\section*{Surface conduction and the effective resistivity of a coplanar line}

A coplanar line has a strip of width $w$, two gaps of width $s$ and two grounds that extend to infinity. The metals are thin perfect conductors. Silicon of conductivity $\sigma$ fills the half-space $y>0$ below them, and a conducting sheet of sheet conductance $G_{\rm sh}$ lies at its surface, $y=0$. The strip carries the voltage amplitude $V$ and both grounds are at zero.

Four premises hold throughout.
\begin{itemize}
\item The oxide is an RF short: the silicon surface under each metal has the potential of that metal.
\item The oxide in the gaps carries no current.
\item Displacement currents in silicon and air are left out, so the potential $\phi$ is real.
\item $\sigma$ and $G_{\rm sh}$ are uniform and independent of $V$.
\end{itemize}

Conductances $G$ between strip and grounds are per unit length of line. The effective conductivity $\sigma_{\rm eff}$ is that of a uniform substrate without a sheet that has the same $G$, and $\rho_{\rm eff}=1/\sigma_{\rm eff}$. The complete elliptic integral is written with the modulus $k$:
\begin{equation}
K(k)=\int_0^{\pi/2}\frac{d\theta}{\sqrt{1-k^2\sin^2\theta}},\qquad k=\frac{w}{w+2s},\qquad k'=\sqrt{1-k^2}.
\end{equation}

\subsection*{Problem 1: from fixed charge to a sheet}

The oxide holds $N_f$ negative elementary charges per area. The silicon is p-type, interface traps are absent, and the static field vanishes above the oxide in the gaps and deep in the silicon. Find $G_{\rm sh}$.

\textbf{Predict:} which sign of charge must the silicon surface supply, and how much of it?

\textbf{Solution.} By Gauss's law the total charge between the two field-free regions is zero. The silicon therefore supplies $+qN_f$ per area. With the change in electron density left out, this charge consists of $N_f$ excess holes per area. Let their layer be thin compared with $s$ and let their mobility be $\mu_s$. Then
\begin{equation}
G_{\rm sh}=q\mu_sN_f .
\label{sheet}
\end{equation}
The background holes remain counted in $\sigma$.

\subsection*{Problem 2: the bulk path alone}

Set $G_{\rm sh}=0$ and find the conductance $G_b$ through the silicon.

\textbf{Predict:} into what shape should the half-space be mapped so that the current becomes uniform?

\textbf{Solution.} A rectangle serves, with the metals on two opposite sides. With $z=x+iy$ and $x=0$ at the strip's centre, take
\begin{equation}
u(z)=\int_0^{2z/w}\frac{dt}{\sqrt{(1-t^2)(1-k^2t^2)}} .
\end{equation}
This Schwarz--Christoffel map has its corners at $t=\pm1$ and $t=\pm1/k$, the edges of the metals. The strip becomes a side of length $2K(k)$, the grounds become the opposite side, and the gaps become the two insulated sides.

The height of the rectangle is the integral across a gap. The substitution $k^2t^2=k^2+k'^2\sin^2\theta$ turns it into
\begin{equation}
\int_1^{1/k}\frac{dt}{\sqrt{(t^2-1)(1-k^2t^2)}}
=\int_0^{\pi/2}\frac{d\theta}{\sqrt{k^2+k'^2\sin^2\theta}}=K(k'),
\end{equation}
where the last step replaces $\theta$ by $\pi/2-\theta$. A conformal map preserves Laplace's equation, the insulated boundaries and the total current. Length over height, times $\sigma$, gives
\begin{equation}
G_b=2\sigma\,\frac{K(k)}{K(k')} .
\label{bulk}
\end{equation}

\subsection*{Problem 3: the sheet path alone}

Set $\sigma=0$. Find the conductance $G_s$ of the sheet, and show that the linear potential dissipates the least power in a gap.

\textbf{Predict:} do the two gaps act in series or in parallel?

\textbf{Solution.} Both gaps lead from the strip to ground, so they are in parallel. Each has conductance $G_{\rm sh}/s$, and
\begin{equation}
G_s=\frac{2G_{\rm sh}}{s} .
\label{gaps}
\end{equation}
Now add to the linear potential a deviation $\eta(x)$ that vanishes at both gap edges. The cross term integrates to zero, which leaves
\begin{equation}
\int_{\rm gap}\left(\frac{d\phi}{dx}\right)^2dx=\frac{V^2}{s}+\int_{\rm gap}\left(\frac{d\eta}{dx}\right)^2dx\ \ge\ \frac{V^2}{s} .
\end{equation}

\subsection*{Problem 4: both paths together}

Combine the two paths into an effective conductivity.

\textbf{Predict:} the bulk path and the sheet path prefer different potentials in the gap. Does their compromise raise or lower the conductance relative to $G_b+G_s$?

\textbf{Solution.} Consider the functional
\begin{equation}
P[\phi]=\sigma\int_{y>0}|\nabla\phi|^2\,dx\,dy+G_{\rm sh}\int_{\rm gaps}\left(\frac{\partial\phi}{\partial x}\right)^2dx .
\label{power}
\end{equation}
The true potential obeys Laplace's equation in the silicon. In the gaps, current conservation in the sheet requires
\begin{equation}
G_{\rm sh}\frac{\partial^2\phi}{\partial x^2}+\sigma\frac{\partial\phi}{\partial y}=0\qquad(y=0).
\end{equation}
Add a deviation $\eta$ that vanishes on the metals and at infinity. Integration by parts turns the cross term into
\begin{equation}
-2\int_{\rm gaps}\eta\left(\sigma\frac{\partial\phi}{\partial y}+G_{\rm sh}\frac{\partial^2\phi}{\partial x^2}\right)dx=0 .
\end{equation}
The remaining change $P[\eta]$ is not negative. The true potential thus minimises $P$, and the minimum is $GV^2$.

One shared potential cannot make the two terms of (\ref{power}) smaller than their separate minima $G_bV^2$ and $G_sV^2$. Hence $G\ge G_b+G_s$: the compromise cannot lower the conductance. Treating the paths as separate parallel branches replaces $G$ by $G_b+G_s$. Division by $2K(k)/K(k')$ gives the branch formula
\begin{equation}
\sigma_{\rm eff}\approx\sigma_{\rm add}=\sigma+\frac{G_{\rm sh}}{s}\,\frac{K(k')}{K(k)},\qquad \sigma_{\rm eff}\ge\sigma_{\rm add} .
\label{main}
\end{equation}

\subsection*{Problem 5: a ceiling on the error}

Bound $\sigma_{\rm eff}$ from above.

\textbf{Predict:} which trial potential leaves the sheet term of (\ref{power}) at its minimum?

\textbf{Solution.} The potential that is linear in each gap does so. Its surface profile is a trapezoid. For $V=1$ the Fourier transform $\hat f(q)=\int f(x)e^{-iqx}dx$ of this profile is
\begin{equation}
\hat f(q)=\frac{4}{sq^2}\,\sin\frac{q(w+s)}{2}\,\sin\frac{qs}{2} .
\end{equation}
Continue each component into the silicon as $e^{iqx-|q|y}$. Parseval's theorem then gives the bulk integral
\begin{equation}
B=\int_{y>0}|\nabla\phi|^2dx\,dy=\frac1\pi\int_0^\infty q\,\hat f(q)^2\,dq .
\end{equation}
With $r=w/s$ and $q=2\xi/s$ this becomes
\begin{equation}
B=\frac4\pi\int_0^\infty\frac{\sin^2[(r+1)\xi]\,\sin^2\xi}{\xi^3}\,d\xi .
\end{equation}
Write the numerator as a sum of cosines, integrate by parts twice, and apply Frullani's integral:
\begin{equation}
B=\frac1\pi\left[r^2\ln r+(r+2)^2\ln(r+2)-2(r+1)^2\ln(r+1)\right].
\end{equation}
The trial potential cannot dissipate less than the true one, so $G\le\sigma B+G_s$. Division by $2K(k)/K(k')$ yields
\begin{equation}
0\le\sigma_{\rm eff}-\sigma_{\rm add}\le(\beta-1)\,\sigma,\qquad \beta=\frac{B\,K(k')}{2K(k)} .
\label{bracket}
\end{equation}
The ceiling does not contain $G_{\rm sh}$. At fixed $\sigma$, $w$ and $s$, the relative error of $\sigma_{\rm add}$ therefore tends to zero as $G_{\rm sh}$ grows.

\subsection*{Problem 6: high-resistivity silicon under Al$_2$O$_3$}

A p-type silicon substrate of resistivity 10000 $\Omega\,$cm lies under Al$_2$O$_3$ with negative fixed charge. The model assumes $N_f=$ 10¹² cm$^{-2}$, a hole mobility $\mu_s=$ 200 cm$^2$/(V\,s) in the surface layer, $w=$ 20 $\mu$m and $s=$ 12 $\mu$m. Find $\rho_{\rm eff}$.

\textbf{Predict:} which term of (\ref{main}) is larger, the bulk or the surface term?

\textbf{Solution.} Equation (\ref{sheet}) gives $G_{\rm sh}=$ 3.20 × 10⁻⁵ S. The geometry gives $k=$ 0.455 and $K(k')/K(k)=$ 1.35. The two terms of (\ref{main}) are as follows.

\begin{center}
\begin{tabular}{lc}
Term & Conductivity (S/m)\\ \hline
Bulk, $\sigma$ & 0.0100\\
Surface, $G_{\rm sh}K(k')/[sK(k)]$ & 3.60\\
Sum, $\sigma_{\rm add}$ & 3.61
\end{tabular}
\end{center}

The surface term is more than a hundred times the bulk term. The branch formula gives
\begin{equation}
\rho_{\rm eff}\approx\frac{1}{\sigma_{\rm add}},
\end{equation}
which is 27.7 $\Omega\,$cm.

For this geometry $\beta=$ 1.06. By (\ref{bracket}), $\sigma_{\rm eff}$ exceeds $\sigma_{\rm add}$ by at most 0.017 percent under the stated premises.

\textbf{Predict:} what would a substrate of unlimited bulk resistivity achieve with the same hole layer?

Setting $\sigma=0$ removes the bulk term and makes the branch formula exact by (\ref{bracket}). The effective resistivity becomes $sK(k)/[G_{\rm sh}K(k')]$, or 27.8 $\Omega\,$cm. In this model the hole layer, through $G_{\rm sh}/s$, sets the effective resistivity.

Without a hole layer the effective resistivity rises in step with the bulk resistivity, whereas with one it levels off, at a lower value the larger $N_f$ is. The figure shows this with the branch formula, $1/\sigma_{\rm add}$ against $1/\sigma$, for three values of $N_f$ at fixed $w=$ 20 $\mu$m, $s=$ 12 $\mu$m and $\mu_s=$ 200 cm$^2$/(V\,s).

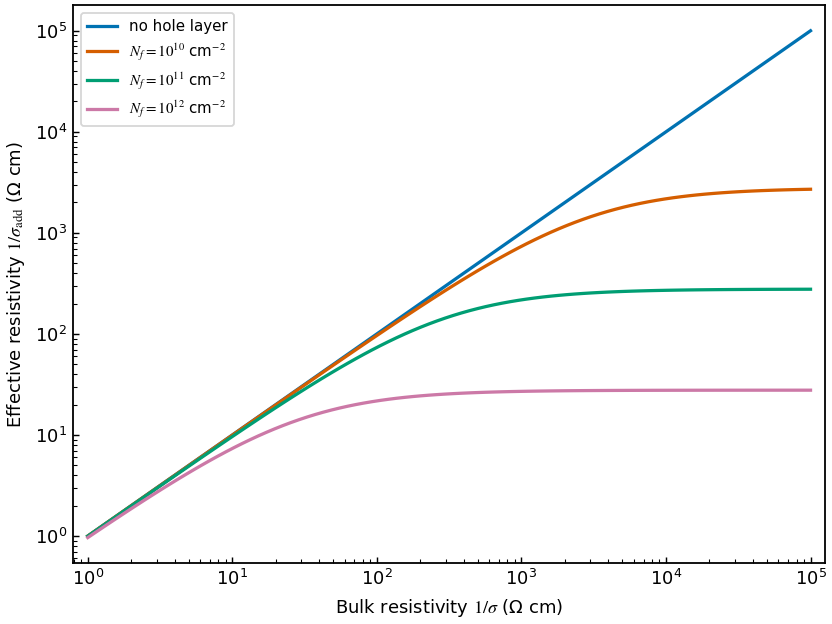

